# Bifurcation of the periodic-orbit dividing surface and loss of normal hyperbolicity

Transition-state theory computes a reaction rate from the flux of trajectories through a surface that separates reactants from products. With two degrees of freedom, such a surface can be built on an unstable vibration at the top of the barrier. It is then called a periodic-orbit dividing surface (PODS). This tutorial derives the energy at which that vibration stops being unstable, finds the bottlenecks that replace it, and evaluates both for a model of hydrogen exchange between a bromine atom and the etch gas HBr.

## 1. Premises and conventions

The motion is classical and conserves the energy $E$. There are two coordinates: $x$ runs along the reaction, from reactants at $x\to-\infty$ to products at $x\to+\infty$, and $y$ is a vibration across the reaction path. Both are mass-scaled, meaning that each displacement is multiplied by the square root of its mass. The Hamiltonian is

$$H=\frac{p_x^2+p_y^2}{2}+V,\qquad V=-\frac{\lambda^2x^2}{2}+\frac{\omega(x)^2y^2}{2}. \tag{1}$$

The constant $\lambda>0$ sets the curvature of the barrier. The angular frequency $\omega(x)$ is smooth, positive and even:

$$\omega(x)=\omega_0+\frac{\omega_2x^2}{2}+\frac{\omega_4x^4}{24}+\dots \tag{2}$$

Here $\omega_2=\omega''(0)$ and $\omega_4=\omega''''(0)$. Energy is measured from the saddle point $x=y=0$, and we take $E>0$. The action of the vibration is $J=\frac{1}{2\pi}\oint p_y\,dy$, so that its loop in the $(y,p_y)$ plane encloses the area $2\pi J$.

## 2. The flux and the central orbit

The one-way flux through the line $x=x_0$ at energy $E$ is

$$\Phi(E,x_0)=\int\delta(E-H)\,\delta(x-x_0)\,p_x\,\Theta(p_x)\,dx\,dp_x\,dy\,dp_y,$$

where the step function $\Theta$ selects forward motion. Since $p_x\,dp_x=d(p_x^2/2)$, the integral over $p_x$ removes the energy delta function. What remains is the area of the ellipse $p_y^2+\omega(x_0)^2y^2\le 2E+\lambda^2x_0^2$:

$$\Phi(E,x_0)=2\pi J_E(x_0),\qquad J_E(x)=\frac{E+\lambda^2x^2/2}{\omega(x)}. \tag{3}$$

Thus $J_E(x)$ is the largest vibrational action that fits through the channel at $x$.

The rate at energy $E$ is proportional to the reactive flux $\Phi_r$, which counts once each trajectory that goes from reactants to products. Such a trajectory crosses every line $x=x_0$ forward at least once. Hence $\Phi_r\le\Phi(E,x_0)$ for every $x_0$. The transmission coefficient of the central line therefore obeys

$$\kappa\equiv\frac{\Phi_r}{\Phi(E,0)}\le\frac{\min_x J_E(x)}{J_E(0)}. \tag{4}$$

Because $\omega$ is even, the force $-\partial V/\partial x$ vanishes at $x=0$. A trajectory that starts with $x=p_x=0$ stays there and vibrates harmonically:

$$y(t)=\sqrt{\frac{2J}{\omega_0}}\cos\omega_0t,\qquad E=\omega_0J,\qquad T=\frac{2\pi}{\omega_0}. \tag{5}$$

This central orbit, of period $T$, runs between the two branches of the contour $V=E$ and closes off the channel. In phase space the surface $x=0$ at energy $E$ is the sphere $p_x^2+p_y^2+\omega_0^2y^2=2E$. The orbit is its equator, $p_x=0$. One hemisphere carries the forward flux $2\pi J$ and the other carries the backward flux. This is the central PODS.

## 3. Stability and the monodromy matrix

Displace the orbit by a small amount $\xi$ in the $x$ direction. To first order, $\ddot\xi=-V_{xx}\,\xi$, with the second derivative taken on the orbit. Since $\omega'(0)=0$, that derivative is $V_{xx}=-\lambda^2+\omega_0\omega_2y^2$. Inserting (5) and using $2\cos^2\omega_0t=1+\cos2\omega_0t$ gives

$$\ddot\xi=\left[\lambda^2-\omega_2J\,(1+\cos2\omega_0t)\right]\xi. \tag{6}$$

The mixed derivative $V_{xy}$ vanishes at $x=0$, so displacements in $y$ do not enter this equation.

The **monodromy matrix** $M$ is the $2\times2$ matrix that carries $(\xi,\dot\xi)$ through one period $T$. Equation (6) has no damping term, so its Wronskian is constant and $\det M=1$. The eigenvalues of $M$ are then a pair $\mu$ and $1/\mu$ with $\mu+1/\mu=\operatorname{tr}M$. When the trace exceeds 2, they are real and positive. Writing them as $e^{\pm\Lambda T}$ defines the **normal exponent** $\Lambda>0$:

$$\operatorname{tr}M=2\cosh\Lambda T. \tag{7}$$

The exponent $\Lambda$ belongs to the orbit and depends on its energy, whereas $\lambda$ belongs to the saddle point. Equation (6) shows that they coincide as $J\to0$.

An invariant set is **normally hyperbolic** when displacements away from it grow or shrink exponentially, faster than displacements along it. A displacement along a periodic orbit is a shift in time and has zero growth exponent. The orbit is therefore normally hyperbolic within its energy surface when $|\operatorname{tr}M|>2$. When $|\operatorname{tr}M|<2$, the eigenvalues lie on the unit circle, displacements oscillate, and the orbit is called elliptic.

The value 2 also marks where new orbits can appear. Record $(x,p_x)$ once per vibration at fixed energy. This defines a return map whose fixed points are periodic orbits and whose linearization at the central orbit is $M$. By the implicit function theorem, the fixed point is isolated and continues uniquely in $E$ as long as $M-\mathbf 1$ is invertible. Now

$$\det(M-\mathbf 1)=\det M-\operatorname{tr}M+1=2-\operatorname{tr}M.$$

New fixed points can thus branch off only where $\operatorname{tr}M=2$. By (7), this is where $\Lambda$ falls to zero and normal hyperbolicity is lost.

If $\omega_2\le0$, the bracket in (6) is positive at all times. The solution starting from $(\xi,\dot\xi)=(1,0)$ then ends with $\xi>1$, and the one starting from $(0,1)$ ends with $\dot\xi>1$. Both diagonal elements of $M$ exceed 1, so the trace stays above 2. From here on we take $\omega_2>0$: the vibration stiffens on both sides of the barrier top.

## 4. The exponent from a normal form

Suppose that near the orbit there are canonical pairs $(Q,\Pi)$ and $(\theta,J)$, with the orbit at $Q=\Pi=0$, in which the Hamiltonian is a function $K(I,J)$ of $J$ and the product $I=Q\Pi$. Such a Hamiltonian is called a normal form. Hamilton's equations read

$$\dot Q=\frac{\partial K}{\partial I}\,Q,\qquad \dot\Pi=-\frac{\partial K}{\partial I}\,\Pi,\qquad \dot\theta=\frac{\partial K}{\partial J},\qquad \dot J=0.$$

The first two give $\dot I=0$, so $\partial K/\partial I$ is constant along each trajectory. Label the pair so that $Q$ is the growing coordinate. Close to the orbit, one period multiplies $Q$ and $\Pi$ by reciprocal exponential factors. Eigenvalues of $M$ do not depend on the choice of coordinates, so comparison with (7) gives

$$\Lambda(J)=\left.\frac{\partial K}{\partial I}\right|_{I=0}. \tag{8}$$

The next two sections construct $K$ to first order in $I$ for a fast vibration.

## 5. Averaging over the vibration

Introduce the action and angle of the vibration at each $x$ through the generating function

$$F=xP+\tfrac12\,\omega(x)\,y^2\cot\theta.$$

The rules $p_y=\partial F/\partial y$, $J=-\partial F/\partial\theta$ and $p_x=\partial F/\partial x$ give

$$y=\sqrt{\frac{2J}{\omega}}\sin\theta,\qquad p_y=\sqrt{2J\omega}\cos\theta,\qquad p_x=P+\frac{J\omega'}{2\omega}\sin2\theta.$$

The coordinate $x$ is unchanged, and $P$ is its new momentum. Substitution in (1) yields

$$H=\frac12\left(P+\frac{J\omega'}{2\omega}\sin2\theta\right)^2-\frac{\lambda^2x^2}{2}+J\omega(x). \tag{9}$$

Now add the **adiabatic premise**. Write $\omega(x)=\omega_0\,g(x/\ell)$, where $\ell$ is the length over which the frequency varies, and let

$$\varepsilon=\frac{\lambda^2}{\omega_0^2}\ll1$$

with the shape $g$ and the ratio $E/(\lambda^2\ell^2)$ held fixed. Then $x$ is of order $\ell$, $P$ is of order $\lambda\ell$, and $J$ is of order $\lambda^2\ell^2/\omega_0$. The term added to $P$ in (9) is of order $\lambda^2\ell/\omega_0$, smaller than $P$ by the factor $\sqrt\varepsilon$.

The angle $\theta$ advances at a rate of order $\omega_0$, while $x$ changes at a rate of order $\lambda$. The rate $\dot J=-\partial H/\partial\theta$ has zero mean over $\theta$. By the averaging theorem, $J$ is conserved up to relative changes of order $\sqrt\varepsilon$ over times of order $1/\lambda$. To leading order the Hamiltonian becomes

$$K=\frac{P^2}{2}+U(x;J),\qquad U(x;J)=-\frac{\lambda^2x^2}{2}+J\omega(x). \tag{10}$$

The vibrational energy $J\omega(x)$ now acts as part of the potential for the slow motion. A stationary point of $U$, with $\theta$ still advancing, is a periodic orbit that vibrates across the channel at fixed $x$. Each maximum of $U$ therefore supplies an unstable orbit and a PODS.

## 6. The threshold

Expand (10) to second order in $x$:

$$K=\omega_0J+\frac{P^2}{2}-\frac{(\lambda^2-\omega_2J)\,x^2}{2}.$$

While $\sigma^2=\lambda^2-\omega_2J$ is positive, take $\sigma>0$ and define

$$Q=\frac{P+\sigma x}{\sqrt{2\sigma}},\qquad \Pi=\frac{P-\sigma x}{\sqrt{2\sigma}}.$$

Their Poisson bracket is 1. Because $\sigma$ depends on $J$, the transformation is completed by a shift of $\theta$, which does not appear in $K$. The product is $Q\Pi=(P^2-\sigma^2x^2)/(2\sigma)$, so $K=\omega_0J+\sigma I$ up to terms of fourth order in $Q$ and $\Pi$. Equation (8) then gives

$$\Lambda=\sqrt{\lambda^2-\omega_2J}. \tag{11}$$

The same exponent follows from (6) when the cosine is replaced by its mean value, zero. It vanishes at

$$\boxed{J_c=\frac{\lambda^2}{\omega''(0)},\qquad E_c=\omega_0J_c.} \tag{12}$$

On the central orbit $J/J_c=E/E_c$. Below the threshold, therefore,

$$\Lambda=\lambda\sqrt{1-E/E_c},\qquad \operatorname{tr}M=2\cosh\Lambda T. \tag{13}$$

The time $1/\Lambda$ in which a displacement grows by a factor $e$ diverges as $E\to E_c$, and the transformation to $Q$ and $\Pi$ becomes singular there. Above the threshold, $x=0$ is a minimum of $U$. Displacements oscillate at an angular frequency $\Omega$, with

$$\Omega=\lambda\sqrt{E/E_c-1},\qquad \operatorname{tr}M=2\cos\Omega T. \tag{14}$$

## 7. The pitchfork

To find the orbits that branch off, keep the quartic term of (2) and assume $\omega_4\ne0$. With $\Delta=\omega_2(J-J_c)$,

$$U=\omega_0J+\frac{\Delta\,x^2}{2}+\frac{J\omega_4x^4}{24},\qquad \frac{\partial U}{\partial x}=x\left(\Delta+\frac{J\omega_4x^2}{6}\right).$$

Besides $x=0$, there is a symmetric pair of stationary points $x_\pm$. To leading order in $\Delta$,

$$x_\pm^2=-\frac{6\Delta}{J\omega_4},\qquad U_{xx}(x_\pm)=\Delta+\frac{J\omega_4x_\pm^2}{2}=-2\Delta. \tag{15}$$

A symmetric pair that branches from a central solution is a pitchfork bifurcation. Since $x_\pm^2$ must be positive, the sign of $\omega_4$ decides on which side of the threshold the pair exists.

- **For $\omega_4<0$,** the pair exists for $J>J_c$, and both points are maxima of $U$. The central orbit becomes elliptic and gives off two hyperbolic orbits with exponent $\Lambda_\pm=\sqrt{2\Delta}$.
- **For $\omega_4>0$,** the pair exists for $J<J_c$, and both points are minima. Two elliptic orbits merge with the central one at the threshold, and no new barrier forms near $x=0$.

The birth of two outer bottlenecks at $E_c$ thus requires $\omega_4<0$ as well as $\omega_2>0$, and we assume this from now on. Inserting (15) into $U$ gives the height of the outer maxima above the central minimum:

$$\delta U=\frac{3\Delta^2}{2J|\omega_4|}. \tag{16}$$

## 8. The outer orbits control the flux

Equations (3) and (10) imply $U(x;J_E(x))=E$ for every $x$. Differentiating once gives $U_x+\omega J_E'=0$, so the flux is stationary where $U$ is. Differentiating again at such a point gives

$$J_E''=-\frac{U_{xx}}{\omega}.$$

A maximum of $U$ is therefore a minimum of the flux, that is, a bottleneck. Above $E_c$ the central line is a local maximum of the flux, and the lines $x=x_\pm$ are local minima. Their action $J_\pm$ is fixed by $U(x_\pm;J_\pm)=E$.

In the averaged motion, a trajectory of action $J$ gets through if $E>U(x;J)$ for all $x$, which means $J<\min_xJ_E(x)$. These trajectories fill an area $2\pi\min_xJ_E$ of the $(y,p_y)$ plane, so (4) becomes an equality. Provided the outer minima are the lowest ones,

$$\kappa=\frac{\omega_0J_\pm}{E}. \tag{17}$$

The rest of the forward flux at $x=0$ has $J>J_\pm$ and is reflected back and forth between the outer barriers. Equations (3) and (4) used no averaging, so the right side of (17) remains an upper bound on $\kappa$ for the full Hamiltonian (1).

Since $E=\omega_0J_\pm+\delta U$, equation (17) gives $1-\kappa=\delta U/E$. Near the threshold, $\Delta=\omega_2J_c\,(E/E_c-1)$ to leading order, and (16) yields

$$1-\kappa\simeq\frac{3\omega_2^2}{2\omega_0|\omega_4|}\left(\frac{E}{E_c}-1\right)^2. \tag{18}$$

The overcounting by the central PODS thus starts quadratically in the excess energy.

## 9. The threshold without averaging

Equation (6) holds for any $\varepsilon$, so it can locate the loss of hyperbolicity without the adiabatic premise. Put $\tau=\omega_0t$ and $s=\omega_2J/\omega_0^2=\varepsilon E/E_c$. Equation (6) becomes a Mathieu equation, written here as an eigenvalue problem:

$$-\frac{d^2\xi}{d\tau^2}-s\,(1+\cos2\tau)\,\xi=-\varepsilon\,\xi. \tag{19}$$

The coefficient has period $\pi$, half the period of the orbit. If $N$ is the matrix for that half period, then $M=N^2$ and $\operatorname{tr}M=(\operatorname{tr}N)^2-2$. By the oscillation theorem for Hill's equation, $\operatorname{tr}N>2$ while $-\varepsilon$ lies below the lowest $\pi$-periodic eigenvalue of the operator on the left. The trace equals 2 when the two meet.

That eigenvalue is zero at $s=0$ and decreases with $s$, because $1+\cos2\tau\ge0$. A constant trial function has the Rayleigh quotient $-s$ and is not an eigenfunction for $s>0$, so the eigenvalue lies below $-s$. It therefore reaches $-\varepsilon$ at a single value $s_*<\varepsilon$. The threshold of the full model, $E_*=E_c\,s_*/\varepsilon$, lies below $E_c$.

The lowest eigenfunction is even, so write $\xi=\sum_{n\ge0}c_n\cos2n\tau$. With $d=s-\varepsilon$, matching the coefficients of each cosine in (19) gives

$$d\,c_0+\frac s2c_1=0,\qquad (d-4)\,c_1+s\,c_0+\frac s2c_2=0,$$

$$(d-4n^2)\,c_n+\frac s2\,(c_{n-1}+c_{n+1})=0\quad(n\ge2).$$

Eliminating the higher coefficients in turn leaves a continued fraction for $s_*$:

$$d=\cfrac{s^2/2}{d-4-\cfrac{s^2/4}{d-16-\cfrac{s^2/4}{d-36-\dots}}}. \tag{20}$$

For small $s$ this reads $s-\varepsilon=-s^2/8+O(s^4)$. Iterating from $s=\varepsilon$ gives

$$E_*=E_c\left[1-\frac{\varepsilon}{8}+\frac{\varepsilon^2}{32}+O(\varepsilon^3)\right]. \tag{21}$$

Equation (12) is thus the limit $\varepsilon\to0$ of the full threshold, with a leading relative correction of $-\varepsilon/8$.

## 10. Numerical illustration: a model of collinear Br + HBr

Place the three atoms on a line with hydrogen in the middle. Let $R$ be the Br–Br distance and $z$ the displacement of hydrogen from the midpoint. With the center of mass at rest, the kinetic energy is $\tfrac12\mu_R\dot R^2+\tfrac12\mu_z\dot z^2$, where

$$\mu_R=\frac{m_{\rm Br}}{2},\qquad \mu_z=\frac{2m_{\rm Br}m_{\rm H}}{2m_{\rm Br}+m_{\rm H}}.$$

The masses are given as 78.92 amu for bromine and 1.008 amu for hydrogen. For the barrier region, assume the model potential

$$V=-\frac{k_zz^2}{2}+\frac{k_Rg^2(R-R_0)^2}{2},\qquad g=1+b\left(1-e^{-z^2/z_0^2}\right),$$

where $R_0$ is the Br–Br distance at the saddle point. The assumed parameters are $k_z$ = 1 N/m, $k_R$ = 200 N/m, $z_0$ = 0.4 Å and $b$ = 0.25. All results below belong to this model and are not properties of the real reaction.

**Reduction to the general form.** The substitutions $x=\sqrt{\mu_z}\,z$, $y=\sqrt{\mu_R}\,(R-R_0)$ and $\ell=\sqrt{\mu_z}\,z_0$ produce (1), with

$$\lambda^2=\frac{k_z}{\mu_z},\qquad \omega_0^2=\frac{k_R}{\mu_R},\qquad \omega_2=\frac{2b\,\omega_0}{\ell^2},\qquad \omega_4=-\frac{12b\,\omega_0}{\ell^4}.$$

Both sign conditions hold. The threshold and the adiabatic parameter are

$$E_c=\frac{k_zz_0^2}{2b},\qquad \varepsilon=\frac{k_z}{k_R}\,\frac{2m_{\rm Br}+m_{\rm H}}{4m_{\rm H}}.$$

The masses cancel from $E_c$ but enter $\varepsilon$ through a factor of 39.4. For a light atom passing between two heavy ones, the adiabatic premise therefore demands a flat barrier, with $k_R/k_z$ large compared with this factor.

| Quantity | Value |
|---|---|
| Saddle exponent $\lambda$ | 2.45 × 10¹³ s⁻¹ |
| Angular frequency $\omega_0$ | 5.52 × 10¹³ s⁻¹ |
| Period $T$ | 114 fs |
| Adiabatic parameter $\varepsilon$ | 0.197 |
| Critical action $J_c$, from (12) | 5.79 × 10⁻³⁵ J s |
| Averaged threshold $E_c$, from (12) | 19.97 meV |
| Full threshold $E_*$, from (20) | 19.50 meV |
| Full threshold, from the series (21) | 19.51 meV |

The full threshold lies 2.3 % below the averaged one.

**Below the threshold.** At $E$ = 10 meV, equation (13) gives $\Lambda$ = 1.73 × 10¹³ s⁻¹ and $\operatorname{tr}M$ = 7.31, so the central orbit is hyperbolic. For this model,

$$\frac{\partial U}{\partial x}=-\lambda^2x\left(1-\frac{J}{J_c}\,e^{-x^2/\ell^2}\right).$$

Every trajectory that crosses $x=0$ at this energy has $J<J_c$ and sees a single maximum of $U$. The averaged motion therefore has $\kappa=1$.

**Above the threshold.** With $u=J_\pm/J_c>1$, the bracket vanishes at $x_\pm^2=\ell^2\ln u$, where $U_{xx}=-2\lambda^2\ln u$. Using $\lambda^2\ell^2/2=bE_c$ in $U(x_\pm;J_\pm)=E$ gives

$$\frac{E}{E_c}=(1+b)\,u-b-b\ln u,\qquad z_\pm=\pm z_0\sqrt{\ln u},\qquad \Lambda_\pm=\lambda\sqrt{2\ln u}.$$

The right side of the first equation equals 1 at $u=1$ and increases for $u>1$, so each $E>E_c$ has one root. Since $J_E$ grows without bound at large $|x|$, the outer pair gives the lowest minima of the flux, and (17) becomes $\kappa=uE_c/E$.

At $E$ = 40 meV, equation (14) gives $\operatorname{tr}M$ = −1.88 for the central orbit, which is now elliptic. The root is $u$ = 1.93. The two outer orbits lie with hydrogen 0.325 Å to either side of the midpoint and have the exponent $\Lambda_\pm$ = 2.82 × 10¹³ s⁻¹. They transmit the fraction $\kappa$ = 0.966 of the central flux in the averaged motion. By the bound (4), at least 3.4 % of the forward flux through the central PODS of the full model contributes nothing to the rate at this energy.

The hydrogen displacement $z$ of the dividing line is varied in the figure, which shows the flux (3) relative to its central value at three energies, with $k_z$, $z_0$ and $b$ fixed as above. The single bottleneck at $z=0$ for $E$ = 10 meV flattens at $E_c$ = 19.97 meV and has become a local maximum of the flux at 40 meV. At that energy the bottlenecks are the two minima at $z_\pm$ = ±0.325 Å, where the ratio falls to $\kappa$ = 0.966.

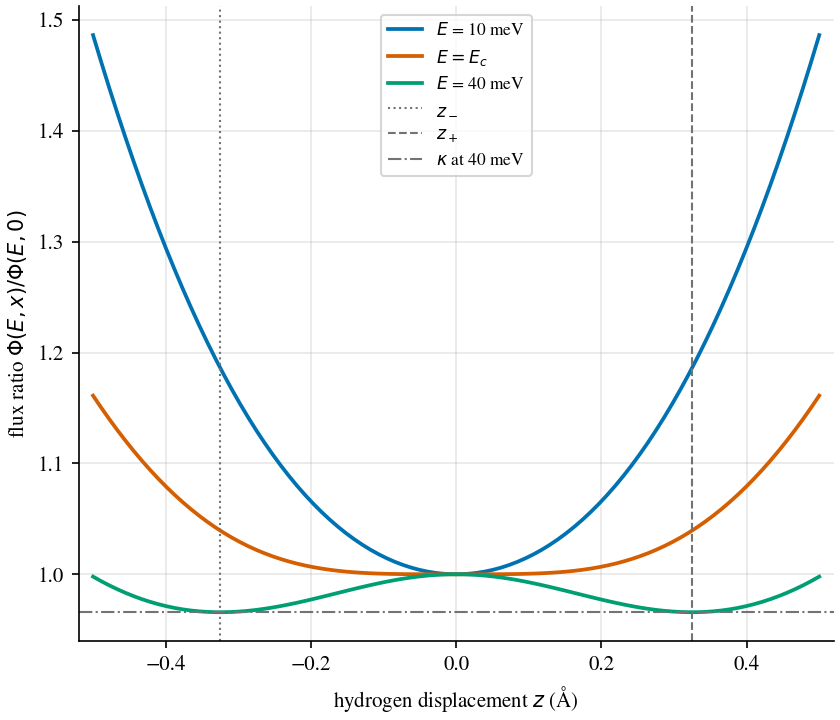

